\section{Self-arrest depth of a rising active bottom}

An annular via is filled with nickel from its bottom upward. The side walls and the surrounding surface are passivated by a polyethyleneimine suppressor, while the bottom is still active. As the bottom rises, suppressor has a shorter way to reach it. This page derives the depth at which the bottom can no longer bury suppressor as fast as it arrives, and so passivates.

\subsection{Model, symbols and result}

The depth $h$ is measured from the via mouth down to the bottom, so it decreases during filling. The premises are:
\begin{itemize}
\item The walls are saturated with suppressor. They take up none and grow no metal.
\item The bottom is flat, with a uniform fraction $\theta$ of its adsorption sites covered. Full coverage is $G$, in moles per area.
\item Suppressor adsorbs on free sites at the rate $kC_s(1-\theta)$, where $C_s$ is its concentration at the bottom. The bulk concentration is $C$. There is no desorption.
\item Metal grows on free sites, so the bottom rises at the speed $v=v_0(1-\theta)$. An adsorbed molecule is buried with frequency $v/a$, where $a$ is a fixed length. Buried molecules stay in the metal.
\end{itemize}
The burial frequency per adsorbed molecule is therefore $b(1-\theta)$ with $b=v_0/a$. Its maximum $b$ belongs to a bare bottom. We compare it with the adsorption frequency of a free site in contact with bulk solution:
\begin{equation}
F=\frac{b}{kC}=\frac{v_0}{akC},\qquad 0<F<1 .
\label{eq:F}
\end{equation}
Adsorption minus burial gives the coverage equation
\begin{equation}
\frac{d\theta}{dt}=(1-\theta)\,(kC_s-b\theta).
\label{eq:cov}
\end{equation}

Suppressor crosses a boundary layer of thickness $d$ and then the via of depth $h$, with diffusion coefficient $D$. The boundary layer is treated as a stagnant column with the same cross-section as the annular gap. Two lengths combine into one dimensionless depth:
\begin{equation}
L=\frac{D}{kG},\qquad \lambda=\frac{h+d}{L}.
\label{eq:lambda}
\end{equation}

\textbf{Result.} In the limit of slow growth, $a/L\to0$ at fixed $b$, $k$, $C$, $D$, $G$ and $d$, a bottom that starts active below the depth
\begin{equation}
h_*=\frac{D}{kG}\,\frac{\bigl(1+\sqrt{1-F}\bigr)^2}{F}-d
\label{eq:result}
\end{equation}
rises to $h_*$ and passivates there, provided $h_*>0$. If $h_*<0$, it stays active up to the mouth.

Below, $s=\sqrt{1-F}$, so that $F=(1-s)(1+s)$. The value of $\lambda$ at $h_*$ is called $\lambda_*$.

\subsection{Route 1: the sign of the coverage rate}

This route follows the coverage itself and asks when it must increase, whatever its present value.

\paragraph{Supply.} Let the diffusion profile be steady at each instant. The gap between radii $R_1$ and $R_2$ has the area $\pi(R_2^2-R_1^2)$ at every height. Since the walls take up nothing, the same flux density $j$ crosses every section, and the area cancels. The flux equals the uptake at the bottom:
\begin{equation}
j=\frac{D(C-C_s)}{h+d}=GkC_s(1-\theta).
\end{equation}
Solving for $C_s$ gives
\begin{equation}
C_s=\frac{C}{1+\lambda(1-\theta)} .
\label{eq:cs}
\end{equation}
An active bottom thus depletes the solution above it, and a deep one does so more strongly.

\paragraph{Balance.} Insert \eqref{eq:cs} into \eqref{eq:cov}:
\begin{equation}
\frac{d\theta}{dt}=kC(1-\theta)\,B(\theta,\lambda),\qquad
B=\frac{1}{1+\lambda(1-\theta)}-F\theta .
\label{eq:B}
\end{equation}
For $\theta<1$ the sign of the rate is the sign of $B$, which is the sign of $1-P$ with
\begin{equation}
P(\theta)=F\theta\,[1+\lambda(1-\theta)] .
\end{equation}
This is a parabola that opens downward, with $P(0)=0$ and $P(1)=F<1$. Its maximum lies at
\begin{equation}
\theta_m=\frac{1+\lambda}{2\lambda},\qquad P(\theta_m)=\frac{F(1+\lambda)^2}{4\lambda}.
\label{eq:max}
\end{equation}

If $\lambda\le1$, then $\theta_m\ge1$. In that case $P$ increases up to $\theta=1$ and stays below 1, so the coverage grows from every starting value.

If $\lambda>1$, the maximum lies between 0 and 1. An active steady state exists when $P(\theta_m)\ge1$, that is, when
\begin{equation}
\sqrt{\lambda}+\frac{1}{\sqrt{\lambda}}\ \ge\ \frac{2}{\sqrt F}.
\label{eq:ineq}
\end{equation}
For $\lambda>1$ the left side increases with $\lambda$. Equality therefore marks a single threshold. With $x=\sqrt{\lambda}$ it reads $x^2-2x/\sqrt F+1=0$, with the roots $(1\pm s)/\sqrt F$. Their product is 1, so the root above 1 has the plus sign:
\begin{equation}
\lambda_*=\frac{(1+s)^2}{F}=\frac{1+s}{1-s}.
\label{eq:lamstar}
\end{equation}
Using $h_*+d=\lambda_*L$ gives \eqref{eq:result}.

\paragraph{What the bottom does.} For $\lambda>\lambda_*$ the equation $P=1$ has the two roots
\begin{equation}
\theta_\pm=\frac{1+\lambda\pm\sqrt{(1+\lambda)^2-4\lambda/F}}{2\lambda}.
\label{eq:roots}
\end{equation}
The rate is positive below $\theta_-$, negative between the roots and positive again above $\theta_+$. Hence $\theta_-$ is the stable active state, and $\theta_+$ separates it from the passive state $\theta=1$.

Let the bottom start at $\lambda>\lambda_*$ with $\theta\le\theta_-$. At fixed $\theta$ between 0 and 1, a smaller $\lambda$ lowers $P$, so $\theta_-$ moves up as the bottom rises. The coverage cannot overtake it. As long as $\lambda>\lambda_*$, the coverage stays below the value at which the two roots merge,
\begin{equation}
\theta_*=\frac{1+\lambda_*}{2\lambda_*}=\frac{1}{1+s},
\label{eq:thstar}
\end{equation}
and the speed stays above $v_0(1-\theta_*)>0$. The bottom therefore reaches $h_*$, if the mouth does not come first.

Now choose any $\lambda_1$ between 1 and $\lambda_*$. If the bottom rises past $\lambda_1$, then $B(\theta,\lambda)\ge B(\theta,\lambda_1)>0$ from there on. Dividing $v=v_0(1-\theta)$ by \eqref{eq:B} and using $v_0/(kC)=Fa$ bounds the further rise:
\begin{equation}
\Delta h\le Fa\int_0^1\frac{d\theta}{B(\theta,\lambda_1)} .
\label{eq:delay}
\end{equation}
The integral is finite and does not depend on $a$. For $a/L\to0$ the further rise vanishes on the scale $L$. Since $\lambda_1$ may be chosen as close to $\lambda_*$ as we like, the arrest depth tends to $h_*$.

\subsection{Route 2: growth of a small disturbance}

This route keeps the time that suppressor needs to diffuse. It asks at which depth the active steady state stops damping small disturbances.

\paragraph{Steady states.} Let $y$ be the height above the bottom and $Z=h+d$ the length of the column, held fixed while a disturbance develops. The concentration $c(y,t)$ obeys
\begin{equation}
\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial y^2},\qquad
c(Z,t)=C,\qquad
D\left.\frac{\partial c}{\partial y}\right|_{0}=Gk\,c(0,t)(1-\theta),
\label{eq:pde}
\end{equation}
together with \eqref{eq:cov}, where $C_s=c(0,t)$. In an active steady state \eqref{eq:cov} requires $kC_s=b\theta$, or $C_s=FC\theta$. The profile is linear, and the boundary condition becomes $1-F\theta=\lambda F\theta(1-\theta)$. Each active coverage thus belongs to one depth:
\begin{equation}
\lambda(\theta)=\frac{1-F\theta}{F\theta(1-\theta)} .
\label{eq:curve}
\end{equation}

\paragraph{Disturbance.} Add $\beta e^{\sigma t}$ to the coverage and
\begin{equation}
\delta c=\alpha\,\frac{\sinh q(Z-y)}{\sinh qZ}\,e^{\sigma t},\qquad q^2=\frac{\sigma}{D},
\end{equation}
to the concentration. This form solves the diffusion equation and vanishes at $y=Z$. For $\sigma=0$ its limit $q\to0$ is meant. To first order, the boundary condition and \eqref{eq:cov} give
\begin{align}
\alpha\,[X+\lambda(1-\theta)]&=\lambda C_s\,\beta,\qquad X=qZ\coth qZ,\\
\sigma\beta&=(1-\theta)(k\alpha-b\beta).
\end{align}
Eliminate $\alpha$ and use $kC_s=b\theta$:
\begin{equation}
1+\frac{\sigma}{b(1-\theta)}=\frac{\lambda\theta}{X+\lambda(1-\theta)} .
\label{eq:disp}
\end{equation}
The right side is the feedback: more coverage means less uptake, hence a higher concentration at the bottom and faster adsorption on each remaining free site.

\paragraph{Stability.} The partial-fraction series
\begin{equation}
X=1+2\sum_{n=1}^{\infty}\frac{w}{w+n^2\pi^2},\qquad w=\frac{\sigma Z^2}{D},
\label{eq:series}
\end{equation}
shows that $\mathrm{Re}\,X\ge1$ when $\mathrm{Re}\,\sigma\ge0$, because every term then has a non-negative real part. For such $\sigma$ the left side of \eqref{eq:disp} has a modulus of at least 1, and the right side has a modulus of at most $\lambda\theta/[1+\lambda(1-\theta)]$. Define
\begin{equation}
S=1+\lambda-2\lambda\theta .
\end{equation}
If $S>0$, the two sides cannot agree, so no mode grows or persists, with or without oscillation. If $S<0$, the right side exceeds the left at $\sigma=0$ and falls to zero for large real $\sigma$. The sides then meet at some $\sigma>0$, and the disturbance grows. The limit of stability is $S=0$.

\paragraph{Depth.} On the steady curve \eqref{eq:curve},
\begin{equation}
S=\frac{1-2\theta+F\theta^2}{F\theta(1-\theta)} .
\label{eq:S}
\end{equation}
The numerator has the zeros $(1\pm s)/F$. The one with the plus sign exceeds 1, so stability ends at $\theta_*=(1-s)/F=1/(1+s)$. The condition $S=0$ then yields
\begin{equation}
\lambda_*=\frac{1}{2\theta_*-1}=\frac{1+s}{1-s}=\frac{(1+s)^2}{F},
\end{equation}
which is \eqref{eq:result} again.

It remains to show that a rising bottom meets this point. Write \eqref{eq:curve} as $\theta[1+\lambda(1-\theta)]=1/F$ and differentiate:
\begin{equation}
\frac{d\lambda}{d\theta}=-\frac{S}{\theta(1-\theta)} .
\label{eq:slope}
\end{equation}
On the stable part, $S>0$, so the coverage increases as $\lambda$ falls, up to $\theta_*$. Beyond $\theta_*$ the slope is positive. Hence $\lambda_*$ is the minimum of the curve, and no active steady state exists at a smaller depth. The remaining steady state is $\theta=1$ with $C_s=C$. Near it, $1-\theta$ decays at the rate $kC-b=kC(1-F)>0$, so the passive state is stable.

\subsection{Worked example}

Take a model nickel via of depth 50 $\mu$m in a bath with 0.02 mol/m$^3$ of suppressor. The remaining parameters are assumed: $D=$ 50 $\mu$m$^2$/s, $k=$ 50 m$^3$/(mol\,s), $G=$ 10⁻⁷ mol/m$^2$, $a=$ 2 nm, $v_0=$ 1.5 nm/s and $d=$ 20 $\mu$m. All results below belong to this model.

\begin{enumerate}
\item The length scale is $L=D/(kG)=$ 10 $\mu$m.
\item Equation \eqref{eq:F} gives $F=$ 0.750.
\item Equation \eqref{eq:lamstar} gives $\lambda_*=$ 3.
\item The arrest depth is $h_*=\lambda_*L-d=$ 10 $\mu$m.
\end{enumerate}

At the start $\lambda=$ 7, and the active state $\theta_-$ from \eqref{eq:roots} has the coverage 0.203. At the arrest depth the coverage has risen to $\theta_*=$ 0.667, and the bottom still moves at $v_0(1-\theta_*)=$ 0.500 nm/s. The active state therefore ends at a finite speed; the speed does not fade to zero on the way up to $h_*$.

The bulk concentration acts through $F$. By \eqref{eq:ineq}, a larger $F$ lowers $\lambda_*$, so a more dilute suppressor lets the bottom rise further:

\begin{center}
\begin{tabular}{cccc}
\hline
$C$ (mol/m$^3$) & $F$ & $\lambda_*$ & $\lambda_*L-d$ ($\mu$m)\\
\hline
0.03 & 0.500 & 5.83 & 38.3\\
0.02 & 0.750 & 3 & 10\\
0.016 & 0.938 & 1.67 & −3.33\\
\hline
\end{tabular}
\end{center}

The negative entry in the last row means that the bottom stays active up to the mouth. The borderline follows from setting $\lambda=d/L$ in $P(\theta_m)=1$. For $d>L$ this gives
\begin{equation}
F_0=\frac{4\,(d/L)}{(1+d/L)^2},\qquad C_0=\frac{v_0}{akF_0}.
\label{eq:mouth}
\end{equation}
Here $F_0=$ 0.889 and $C_0=$ 0.0169 mol/m$^3$. Above $C_0$ the model via arrests itself before it is full. Below $C_0$, as long as $F<1$, it fills to the mouth. For $d\le L$ every $F<1$ gives $h_*>0$, because $\lambda_*>1$.

The plot below shows the depth $h=\lambda L-d$ at which each coverage is steady, from \eqref{eq:curve}, for the three concentrations of the table, with $L=$ 10 $\mu$m, $d=$ 20 $\mu$m and $v_0/(ak)=$ 0.0150 mol/m$^3$ held fixed. A rising bottom follows the stable branch, left of the minimum, down to the minimum at $h_*$, where it meets the unstable branch and the active state ends. For $C=$ 0.016 mol/m$^3$ the stable branch crosses $h=0$ first, so the bottom reaches the mouth while still active.

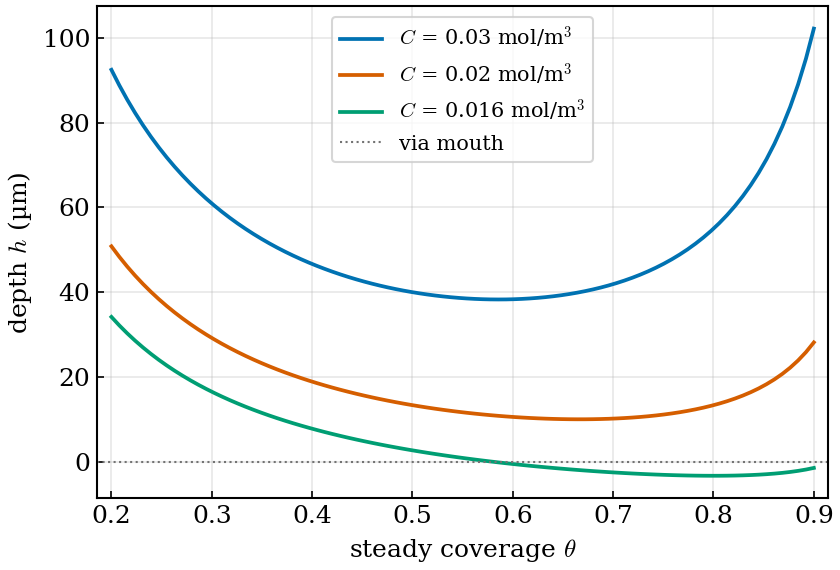

\subsection{What each route assumes}

Both routes use the premises of the first section: saturated walls without uptake, a uniform bottom, adsorption without desorption, growth on free sites, and $0<F<1$. Both also use slow growth, $a/L\to0$. In this limit the motion of the bottom changes neither the diffusion flux nor the depth while the coverage responds. In the example $a/L=$ 2.00 × 10⁻⁴.

\textbf{Route 1} also assumes that the diffusion profile adjusts at once to the coverage. In return it treats coverages of any size. It shows that every coverage leads to passivation once $\lambda<\lambda_*$, and \eqref{eq:delay} bounds the overshoot.

\textbf{Route 2} drops the instantaneous profile and includes the suppressor stored in the column. It assumes small disturbances, and it assumes that the bottom settles into a steady state after the active one has vanished. It proves that the active state is stable below $h_*$ and that no active steady state exists above it.

The difference matters in the example. At $h_*$ the diffusion time $(h_*+d)^2/D$ is 18 s, while the adsorption time $1/(kC)$ is 1 s. The profile is slower than the coverage, so the extra assumption of Route 1 is not met, and Route 2 supplies the stability argument. Growth over the length $L$ takes at least $L/v_0=$ 6670 s, which is longer than both times. The depth $h_*$ is the same in both routes because storage changes how fast a disturbance develops, but not the steady states or the point where $S=0$.